Removing the transport term from a thermogravimetric vaporisation enthalpy

The vaporisation enthalpy H of a precursor fixes how steeply its vapour pressure rises with temperature. A thermobalance records a mass-loss rate, and that rate is the vapour pressure multiplied by a transport factor. If the transport factor varies as T^m, the Arrhenius slope of the rate gives an apparent energy E = H + mRT. The enthalpy is therefore H = E − mRT. The sections below derive this result, show what a reversed sign does to it, and compute the resulting error for a model liquid evaporating into nitrogen.

1. Conventions and the model record

T is the absolute temperature of the liquid surface, u = 1/T, and R is the gas constant. The rate j is the mass lost per unit time and unit area, and the liquid area is constant. H is the molar enthalpy of vaporisation, positive for heat taken up. The apparent energy is defined with a minus sign, so that a rate rising with temperature gives a positive value:

E = −R d(ln j)/du

For two readings, j₁ at T₁ and j₂ at T₂, with T₂ > T₁, the slope of the connecting line gives

E = R ln(j₂/j₁) / (1/T₁ − 1/T₂)

This two-point value is the average of the local E over the interval in u. A term proportional to T in the local E therefore enters the two-point value through the average of T = 1/u:

T̄ = [∫ du/u] / (u₁ − u₂) = ln(T₂/T₁) / (1/T₁ − 1/T₂)

where the integral runs from u₂ to u₁. As an average of T over the interval, T̄ lies between T₁ and T₂.

The worked case is a model liquid with the molecular mass of tetrakis(dimethylamido)hafnium, Hf(N(CH₃)₂)₄, which is 354.8 amu. Its other properties are assumed:

Vaporisation enthalpy, assumed constant: H = 65 kJ/mol
Vapour pressure at 340 K, assumed: 20 Pa
Diffusion coefficient in nitrogen at 340 K, assumed: 0.05 cm²/s
Thickness of the stagnant nitrogen layer, assumed: L = 10 mm
Evaporation coefficient in vacuum, assumed: a = 1

The nitrogen experiment runs at a total pressure P of 100 kPa. A second experiment lets the same liquid evaporate freely into vacuum. Both have readings at T₁ = 320 K and T₂ = 360 K, for which T̄ = 339.2 K. The readings are calculated from the transport laws of section 2. Because H is known in the model, every analysis of the readings can be checked against it.

2. Where the two exponents come from

Vapour pressure. The Clapeyron equation is dp/dT = H/(T Δv), where Δv is the molar volume change on vaporisation. For an ideal vapour, with the liquid volume neglected, Δv = RT/p. Then d(ln p)/dT = H/(RT²), and since du = −dT/T²,

d(ln p)/du = −H/R

For constant H this integrates to p ∝ exp(−H/RT).

Free evaporation into vacuum. At equilibrium the liquid emits as much vapour as it captures, so the emission rate can be found from the flux of saturated vapour onto the surface. The molar concentration of that vapour is p/(RT). Its velocity component normal to the surface has a Gaussian distribution of width √(RT/M), where M is the molar mass. Molecules moving toward the surface contribute √(RT/M)/√(2π) to the average over all molecules. The mass flux is the product of M, the concentration and this contribution. With a fraction a captured, and no vapour returning from the vacuum,

j = a p √(M/(2πRT))

For a independent of temperature, the factor multiplying p varies as T^(−1/2). Hence m = −1/2.

Diffusion through a fixed nitrogen layer. Take a layer of uniform temperature T and thickness L. The vapour is saturated at the liquid surface and is swept away at the outer edge. For a dilute vapour the concentration falls linearly from p/(RT) to zero, and Fick's law gives

j = M D p/(RTL)

At constant total pressure let D ∝ T^(7/4). One power of T is lost through the conversion from pressure to concentration, so the factor multiplying p varies as T^(7/4 − 1). Hence m = 3/4, provided that L does not change with temperature.

Both laws have the form j = A T^m exp(−H/RT), with A constant. They give these readings:

Nitrogen, m = 3/4
At 320 K: 0.285 mg/(m² s)
At 360 K: 4.70 mg/(m² s)
Apparent energy: E = 67.12 kJ/mol

Vacuum, m = −1/2
At 320 K: 21.9 g/(m² s)
At 360 K: 312 g/(m² s)
Apparent energy: E = 63.59 kJ/mol

The factors M, L and a cancel from the ratio j₂/j₁, so their values do not affect E.

3. A wrong attempt

WRONG: this attempt contains a sign error, and its answer is wrong.

(W1) The rate follows j = A T^m exp(−H/RT).

(W2) Taking logarithms, ln j = ln A + m ln T − Hu/R.

(W3) Differentiating the middle term with respect to u, d(ln T)/du = T.

(W4) Therefore d(ln j)/du = mT − H/R, and multiplication by −R gives E = H − mRT.

(W5) Averaged over the two readings, this becomes H = E + mRT̄.

(W6) For the nitrogen record m = 3/4, so H = 67.12 + 2.12 = 69.23 kJ/mol.

Wrong answer: H = 69.23 kJ/mol.

4. The symptom

The answer can be tested against the record from which it came. Put the enthalpy from (W6) back into the rate law (W1) and predict the ratio of the two nitrogen readings:

Predicted: j₂/j₁ = (T₂/T₁)^(3/4) exp[(H/R)(1/T₁ − 1/T₂)] = 19.68
Recorded: j₂/j₁ = 16.49

The prediction is too large by a factor of 1.193. An enthalpy extracted correctly from two readings has to reproduce their ratio, because the rate law has no other unknown once the ratio is taken. The discrepancy therefore lies in the algebra between (W1) and (W5), and no measurement error is needed to explain it.

The vacuum record gives a second symptom. H belongs to the liquid and its vapour, so both transport conditions must return the same value. Before any correction, the two apparent energies differ by

67.12 − 63.59 = 3.53 kJ/mol

Applied to the vacuum record, with m = −1/2, the rule in (W5) gives 62.18 kJ/mol. The two supposed enthalpies now differ by 7.05 kJ/mol. The correction was meant to close the gap, and it has doubled it.

The doubling points to a sign. A correction of the right size and right sign removes the gap. The same correction with its sign reversed adds the gap a second time.

5. The faulty line

The faulty line is (W3). Since T = 1/u, the logarithm is ln T = −ln u, and

d(ln T)/du = −1/u = −T

The attempt lost this minus sign. Steps (W4) to (W6) follow from (W3) without further error and carry the wrong sign into the answer.

The direction can also be checked without differentiating. For m > 0 the factor T^m rises with temperature. It adds to the rise of the vapour pressure and makes the Arrhenius plot steeper, so E exceeds H and the correction must lower E. For m < 0 the transport factor falls with temperature, E is smaller than H, and the correction must raise E.

6. The mended derivation

Start again from

ln j = ln A + m ln T − Hu/R

With the correct derivative of ln T,

d(ln j)/du = −mT − H/R

Multiplication by −R gives the local result:

E = H + mRT, and therefore H = E − mRT

For two readings and constant H, averaging over u replaces T by T̄:

H = E − mRT̄

The same formula follows directly from the ratio of the readings:

ln(j₂/j₁) = m ln(T₂/T₁) + (H/R)(1/T₁ − 1/T₂)

Multiply by R and divide by (1/T₁ − 1/T₂). The left side becomes E, the first term on the right becomes mRT̄, and the last term becomes H. This route involves no derivative and no approximation for a narrow temperature window.

Applied to the two records:

Nitrogen: H = E − (3/4)RT̄ = 67.12 − 2.12 = 65.00 kJ/mol
Vacuum: H = E + (1/2)RT̄ = 63.59 + 1.41 = 65.00 kJ/mol

The two values agree with each other and with the enthalpy assigned to the model liquid. The gap between the apparent energies is also accounted for: it equals (3/4 + 1/2)RT̄ = (5/4)RT̄.

The correction can also be applied to the rates before the logarithm is taken. Divide each rate by T^m:

ln(j/T^m) = ln A − Hu/R

A plot of the left side against 1/T is a straight line of slope −H/R. For more than two readings, a straight-line fit to this plot returns H without a choice of mean temperature. The numerical value of T in kelvin may be used in T^m, because a change of temperature unit shifts the line without changing its slope.

If H varies with temperature, the Clapeyron step still gives d(ln p)/du = −H(T)/R at each temperature. The local result is then E(T) = H(T) + mRT, and two readings give the average of H over the interval in u.

7. The size of the error

The wrong rule adds mRT̄ where it should subtract it. Since E = H + mRT̄,

H(wrong) − H = (E + mRT̄) − (E − mRT̄) = 2mRT̄

For the model liquid evaporating into nitrogen this is (3/2)RT̄ = 4.23 kJ/mol, or 6.5 percent of H. Leaving the correction out would give an error of mRT̄ = 2.12 kJ/mol, half as large. For evaporation into vacuum the wrong rule gives an error of −RT̄ = -2.82 kJ/mol, so the sign of the error follows the sign of m.

The enthalpy inferred from two readings is plotted against the transport exponent m for the three treatments of E, with H = 65 kJ/mol and readings at 320 K and 360 K. The correct rule gives a level line at H, while the wrong rule departs from it twice as steeply as the uncorrected E. All three lines meet at m = 0, where the rate has no transport term to remove.

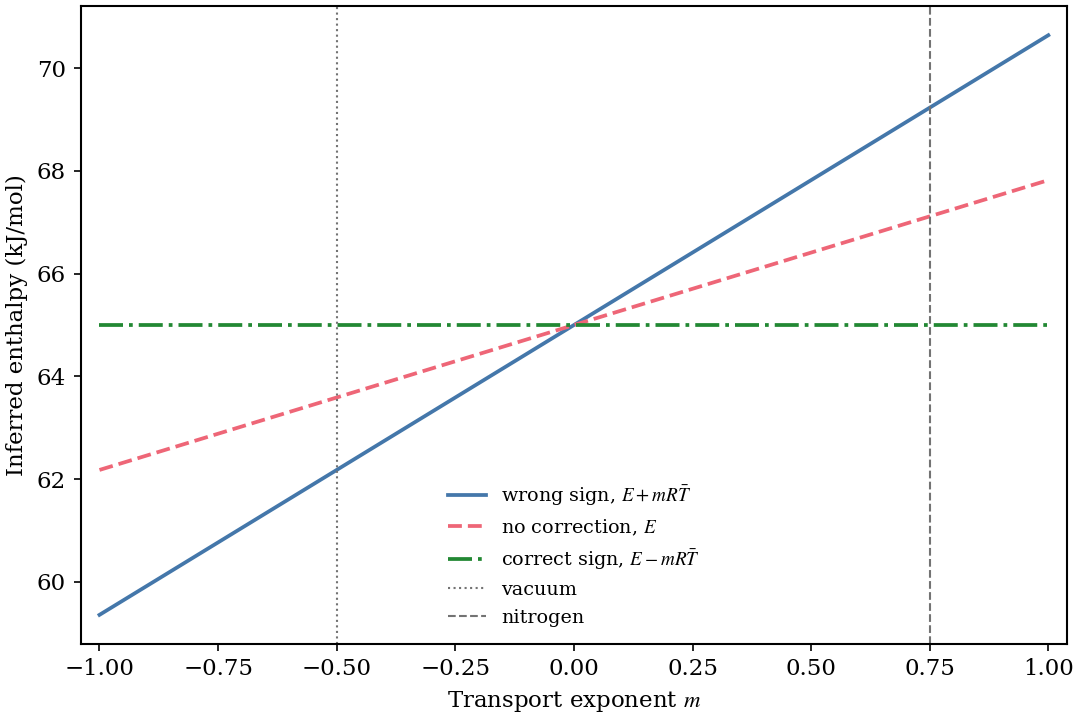

The factor found in section 4 follows from the same expression. An enthalpy error of 2mRT̄ multiplies the predicted ratio j₂/j₁ by

exp[2mT̄(1/T₁ − 1/T₂)] = exp[2m ln(T₂/T₁)] = (T₂/T₁)^(2m)

For nitrogen this is (T₂/T₁)^(3/2) = 1.193, which matches the discrepancy.

The error reaches the deposition tool when the enthalpy is used to extrapolate a vapour pressure. Suppose that p is known at T̄ and is needed for a source held at Tₛ = 300 K. With constant H,

p(Tₛ) = p(T̄) exp[−(H/R)(1/Tₛ − 1/T̄)]

Replacing H by H + 2mRT̄ multiplies the result by

f = exp[2m(1 − T̄/Tₛ)]

This factor contains m and the two temperatures, and H has dropped out. For the model source:

Correct enthalpy: p(Tₛ) = 0.932 Pa
Wrong enthalpy: p(Tₛ) = 0.766 Pa
Ratio: f = 0.822

The wrong sign understates the source pressure by 18 percent. If a headspace of volume V is to hold n moles of saturated vapour, the ideal-gas law requires V = nRTₛ/p(Tₛ). A volume designed with the wrong enthalpy is therefore too large by a factor of 1.22.

8. Checking the dilute-vapour premise

The exponent m = 3/4 was derived for a dilute vapour. At higher vapour fractions the evaporating molecules set up a net flow away from the liquid, and this flow carries vapour with it. The effect on E can be calculated for the model.

Let x be the mole fraction of vapour, z the distance from the liquid, and N the steady molar flux. The nitrogen has no net flux, so the vapour flux is diffusion plus the share carried by the total flow:

N = −(PD/RT) dx/dz + xN

Separate the variables and integrate from the liquid surface, where x = x₀ = p/P, to the outer edge, where x = 0. For D independent of composition,

N = −(PD/(RTL)) ln(1 − x₀)

Compared with the dilute law N = Dp/(RTL), this contains the extra factor φ = −ln(1 − x₀)/x₀, which tends to 1 as x₀ tends to 0. Over two readings it changes the apparent energy by

δE = R ln(φ₂/φ₁) / (1/T₁ − 1/T₂)

In the model x₀ is 4.8 × 10⁻⁵ at T₁ and 7.2 × 10⁻⁴ at T₂, and δE = 8.0 J/mol. This is less than one hundredth of the transport correction mRT̄. The dilute law therefore suffices here to distinguish the correct sign from the wrong one.

The requirement of a fixed layer can be relaxed in the same way. If L ∝ T^q, the rate gains a factor T^(−q) and the exponent becomes m = 3/4 − q. The rule H = E − mRT̄ keeps its sign, and the transport law supplies the value of m.